# Geometric shadowing and the pivot plane of a thick opening

## Premises and conventions

A long slot runs along $y$ through an opaque layer of thickness $d$. The $z$ axis points in the direction of propagation. The entrance plane of the slot is $z=0$, its exit plane is $z=d$, and its walls are the planes $x=-w/2$ and $x=+w/2$. The derivation rests on four premises.

1. Light travels along rays, and diffraction is left out.
2. The slot and the space below it are filled with one homogeneous medium, so the rays there are straight.
3. The walls and the upper surface of the layer are black: a ray that meets them is absorbed, without reflection or transmission.
4. The illumination is uniform and collimated. All rays lie parallel to the $xz$ plane and make the angle $\theta$ with the $z$ axis inside the slot, with $|\theta|<\pi/2$. Positive $\theta$ means that $x$ increases along the ray.

Widths and centres are measured along $x$, in planes parallel to the layer. The centre of the beam is the midpoint between its two edges. To refer the beam to a plane means to extend its straight rays, forward or backward, to that plane and to read off the positions there.

With the abbreviation $t=\tan\theta$, a ray that crosses the entrance plane at $x_0$ follows

$$x(z)=x_0+z\,t .$$

## Which rays pass

A ray passes if it stays between the walls at every depth:

$$-\frac w2<x_0+z\,t<\frac w2\qquad\text{for all } 0\le z\le d .$$

Since $x(z)$ is linear in $z$, its largest and smallest values on this interval occur at the ends $z=0$ and $z=d$. The condition at every depth is therefore equivalent to the two conditions

$$-\frac w2<x_0<\frac w2,\qquad -\frac w2<x_0+d\,t<\frac w2 .$$

The second condition can be written as $-w/2-d\,t<x_0<w/2-d\,t$. Both hold together when $x_0$ lies above the larger of the two lower bounds and below the smaller of the two upper bounds. The edges of the passing beam, referred to the entrance plane, are thus

$$x_-=-\frac w2+\max(0,-d\,t),\qquad x_+=\frac w2-\max(0,d\,t).$$

For $t>0$ the left edge is set by the entrance corner at $x=-w/2$, and the right edge by the exit corner at $x=+w/2$. For $t<0$ the roles of left and right are exchanged.

## Width of the beam

The difference of the edges is

$$x_+-x_-=w-\big[\max(0,d\,t)+\max(0,-d\,t)\big].$$

One of the two maxima is $d|t|$ and the other is zero, so their sum is $d|t|$ for either sign of $t$. Hence

$$\boxed{\,b(\theta)=w-d\,|\tan\theta|\,}\qquad\text{for } d\,|\tan\theta|<w .$$

If $d|\tan\theta|\ge w$, no value of $x_0$ satisfies both conditions and no beam passes. The cut-off angle is $\theta_c=\arctan(w/d)$.

The width perpendicular to the rays follows by projection:

$$b_\perp=b\cos\theta=w\cos\theta-d\,|\sin\theta| .$$

If $E_0$ is the irradiance on a surface normal to the rays, the irradiance on a plane parallel to the layer is $E_0\cos\theta$. The power passed per unit length of slot is then

$$P'=E_0\cos\theta\,b=E_0\,(w\cos\theta-d\,|\sin\theta|).$$

The first term is the power that enters the slot. The second is the power absorbed by the lit wall.

## Centre of the beam and choice of plane

Half the sum of the edges gives the centre referred to the entrance plane:

$$\frac{x_-+x_+}{2}=\frac{\max(0,-d\,t)-\max(0,d\,t)}{2}=-\frac{d\,t}{2}.$$

The last step holds for both signs of $t$: for $t>0$ the first maximum vanishes and the second is $d\,t$, while for $t<0$ the first is $-d\,t$ and the second vanishes.

In the plane $z=z_p$ every ray is displaced by the same amount $z_p t$ from its position in the entrance plane. The width is therefore unchanged, and the centre becomes

$$\boxed{\,x_c(z_p,\theta)=\left(z_p-\frac d2\right)\tan\theta\,}$$

Three planes are of particular interest:

- Entrance plane, $z_p=0$: $x_c=-\tfrac12 d\tan\theta$.
- Mid-plane, $z_p=d/2$: $x_c=0$.
- Exit plane, $z_p=d$: $x_c=+\tfrac12 d\tan\theta$.

The centre moves by equal amounts in opposite senses in the two outer planes, and it stays fixed in the mid-plane.

**Uniqueness of the pivot plane.** Suppose the centre has the same position in the plane $z_p$ for two different angles $\theta_1$ and $\theta_2$ below cut-off. Then

$$\left(z_p-\frac d2\right)(\tan\theta_1-\tan\theta_2)=0 .$$

The tangent is strictly increasing between $-\pi/2$ and $\pi/2$, so the second factor is not zero. It follows that $z_p=d/2$. No other plane keeps the centre fixed as the angle changes.

**Geometric reason.** For $\theta>0$ the two limiting rays pass through the corners $(x,z)=(-w/2,0)$ and $(w/2,d)$. The midpoint of these corners is $(0,d/2)$. The central ray lies halfway between the two parallel limiting rays and so passes through this midpoint. For $\theta<0$ the other pair of diagonal corners takes over, and it has the same midpoint. All central rays therefore cross at the centre of the slot's cross-section.

The plane position $z_p/d$ runs from the entrance plane to the exit plane in the plot of the beam centre $x_c/d$, with $\theta$ held fixed along each line and all angles taken below cut-off. The lines spread apart towards both outer planes and cross at $x_c=0$ in the mid-plane.

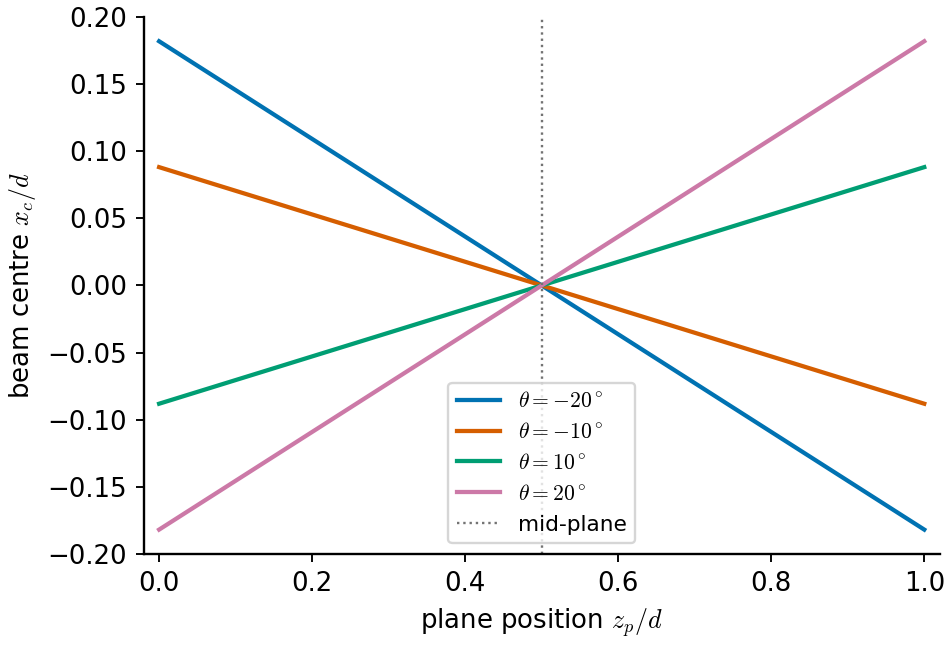

## Replacement by a thin screen

Let a receiving plane lie at a distance $g$ below the exit plane, so that $z_p=d+g$. The centre of the beam arrives at

$$x_c=\left(g+\frac d2\right)\tan\theta .$$

A thin screen with a centred opening sends its central ray through $x=0$ in the plane of the screen. Its position therefore determines where the beam arrives:

- A screen at the exit plane gives $g\tan\theta$. Relative to this, the beam of the thick slot is displaced by $+\tfrac12 d\tan\theta$.
- A screen at the entrance plane gives $(g+d)\tan\theta$. Relative to this, the beam of the thick slot is displaced by $-\tfrac12 d\tan\theta$.
- A screen at the mid-plane gives $(g+d/2)\tan\theta$, which agrees with the thick slot.

The two displacements do not depend on $g$. A mid-plane screen whose opening has the width $b(\theta)$ also reproduces both edges, because equal centres and equal widths imply equal edges. The position of this screen is the same for all angles below cut-off, whereas its width depends on $|\theta|$.

For two beams at $+\theta$ and $-\theta$, the centres are separated by $d\tan|\theta|$ in the exit plane and by $(2g+d)\tan|\theta|$ in the receiving plane. In the mid-plane they coincide.

## Numerical illustration

Consider a proximity mask with a chrome layer of thickness $d=$ 150 nm and openings of width $w=$ 2000 nm, lit at $\theta=$ 10° measured inside the opening. The chrome is treated as black, in accordance with the premises.

The shadow has the length $d\tan\theta=$ 26.4 nm. The width of the beam is

$b=w-d\tan\theta=$ 1973.6 nm,

which means that 1.32 % of the light entering the opening is absorbed by the wall. Perpendicular to the rays the width is $b_\perp=$ 1943.6 nm. The cut-off angle is $\theta_c=$ 85.7°.

The edges and the centre of the beam, referred to the three planes, are:

| Plane | Left edge (nm) | Right edge (nm) | Centre (nm) |
|---|---:|---:|---:|
| Entrance, $z_p=0$ | -1000.0 | 973.6 | -13.2 |
| Mid-plane, $z_p=d/2$ | -986.8 | 986.8 | 0 |
| Exit, $z_p=d$ | -973.6 | 1000.0 | 13.2 |

In the ray limit, a thin-screen model with its centred opening at the exit plane therefore misplaces the printed centre by 13.2 nm at every proximity gap. Moving the screen up by half the chrome thickness, 75 nm, removes this error.